\paragraph{Where the strain comes from.}
A continuous film on a rigid substrate has square columnar grains of side $d$ and is stress-free at $d=d_0$. Its boundaries have constant energy $\gamma>0$ and excess volume $\delta>0$ (the excess width) per unit area. The film is linearly elastic, neither slips nor exchanges atoms, and keeps its surface and interface energies. A line of length $L$ parallel to a grain side crosses $L/d$ boundaries, so crystal that spanned $L(1-\delta/d_0)$ must span $L(1-\delta/d)$ after growth. To first order in $\delta/d_0$, with tension positive and biaxial modulus $M$,
\begin{equation}\label{eq:strain}
\varepsilon=\delta\left(\frac1{d_0}-\frac1d\right),\qquad \sigma=M\varepsilon .
\end{equation}

\paragraph{Two factors of two.}
Each grain has four shared walls, giving boundary area $2/d$ per volume. Each of two in-plane directions stores $\sigma\varepsilon/2$. The energy density is therefore
\begin{equation}
w=\frac{2\gamma}{d}+M\delta^2\left(\frac1{d_0}-\frac1d\right)^2 .
\end{equation}
This is a convex parabola in $1/d$ with slope $2(\gamma-\sigma\delta)$: removing unit boundary area releases $\gamma$ and costs elastic work $\sigma\delta$. Growth arrests at the minimum,
\begin{equation}\label{eq:arrest}
\sigma_*=\frac{\gamma}{\delta},\qquad
\frac1{d_*}=\frac1{d_0}-\frac1{d_c},\qquad
d_c=\frac{M\delta^2}{\gamma}.
\end{equation}

\paragraph{When arrest fails.}
A finite $d_*$ requires $d_0<d_c$. Otherwise $w$ keeps falling as $d\to\infty$, and the stress approaches $M\delta/d_0\le\gamma/\delta$.

The energy minimum becomes shallower and moves to larger $d/d_0$ as $d_0$ approaches $d_c$, and it is gone for $d_0\ge d_c$. The curves show $w$ divided by its initial value $2\gamma/d_0$ against $d/d_0$, each at a fixed $d_0/d_c$, the only parameter left in this scaling. The top one belongs to the model Cu film below, with $d_0/d_c=0.44$ and arrest at $d_*/d_0=1.8$.

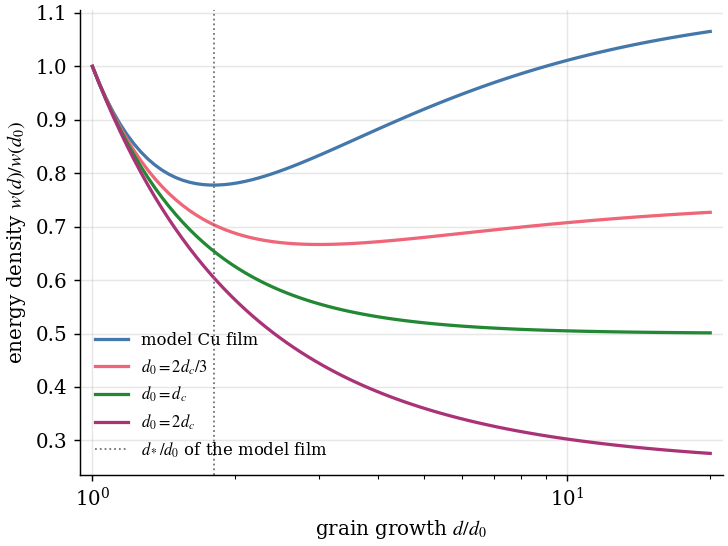

\paragraph{The readings.}
These data, made for the exercise, describe a model Cu film obeying the premises above: $d_0=(2.0\pm0.1)$~nm, $d_*=(3.6\pm0.2)$~nm and $\sigma_*=(5.2\pm0.2)$~GPa, with independent standard errors. What are $\delta$ and $\gamma$?

\paragraph{Which modulus.}
Assume (111) texture and bulk stiffness. The compiled room-temperature values (Blaschke) $C_{11}=168.3$~GPa, $C_{12}=121.2$~GPa and $C_{44}=75.7$~GPa give
\begin{equation}
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}=261\ \mathrm{GPa}.
\end{equation}

\paragraph{Reading the result backwards.}
The two sizes fix $d_c$; the stress then separates the parameters. From (\ref{eq:arrest}),
\begin{equation}
d_c=\frac{d_0d_*}{d_*-d_0},\qquad
\delta=\frac{\sigma_*d_c}{M},\qquad
\gamma=\frac{\sigma_*^2d_c}{M}.
\end{equation}
Any pair $d_*>d_0$ returns $d_c>d_0$, so meeting the arrest condition does not test the model.

\paragraph{How errors carry through.}
With $A=d_*/(d_*-d_0)$, logarithmic differentiation gives, to first order,
\begin{align}
\Delta\ln d_c&=A\,\Delta\ln d_0-(A-1)\,\Delta\ln d_*,\\
\Delta\ln\delta&=\Delta\ln\sigma_*+\Delta\ln d_c-\Delta\ln M,\\
\Delta\ln\gamma&=2\,\Delta\ln\sigma_*+\Delta\ln d_c-\Delta\ln M.
\end{align}
Here $A=2.25$; it diverges as $d_*\to d_0$, so slight growth determines the parameters poorly. For fixed $M$ and relative errors $s_0$, $s_*$, $s_\sigma$ of the three readings, independent variances add:
\begin{equation}
s_c^2=A^2s_0^2+(A-1)^2s_*^2,\qquad
s_\delta^2=s_\sigma^2+s_c^2,\qquad
s_\gamma^2=4s_\sigma^2+s_c^2 .
\end{equation}
The model film thus has
\begin{align}
d_c&=(4.5\pm0.6)\ \mathrm{nm},\\
\delta&=(0.090\pm0.012)\ \mathrm{nm},\\
\gamma&=(0.47\pm0.07)\ \mathrm{J/m^2}.
\end{align}
The initial size contributes most to each variance.

\paragraph{The errors are linked.}
The correlation coefficient of $\delta$ and $\gamma$ is $(2s_\sigma^2+s_c^2)/(s_\delta s_\gamma)=0.97$. Their relative errors are 14\% and 15\%, yet their ratio carries just the 3.8\% of the stress reading.

\paragraph{What the error bars omit.}
Assuming (100) texture instead gives $M=C_{11}+C_{12}-2C_{12}^2/C_{11}=115$~GPa, which multiplies both $\delta$ and $\gamma$ by 2.27 and leaves $d_c$ unchanged. If size and stress were read before arrest, (\ref{eq:strain}) still yields $\delta$, but the slope $2(\gamma-\sigma\delta)$ is still positive, and the inferred $\sigma\delta$ is a lower bound on $\gamma$.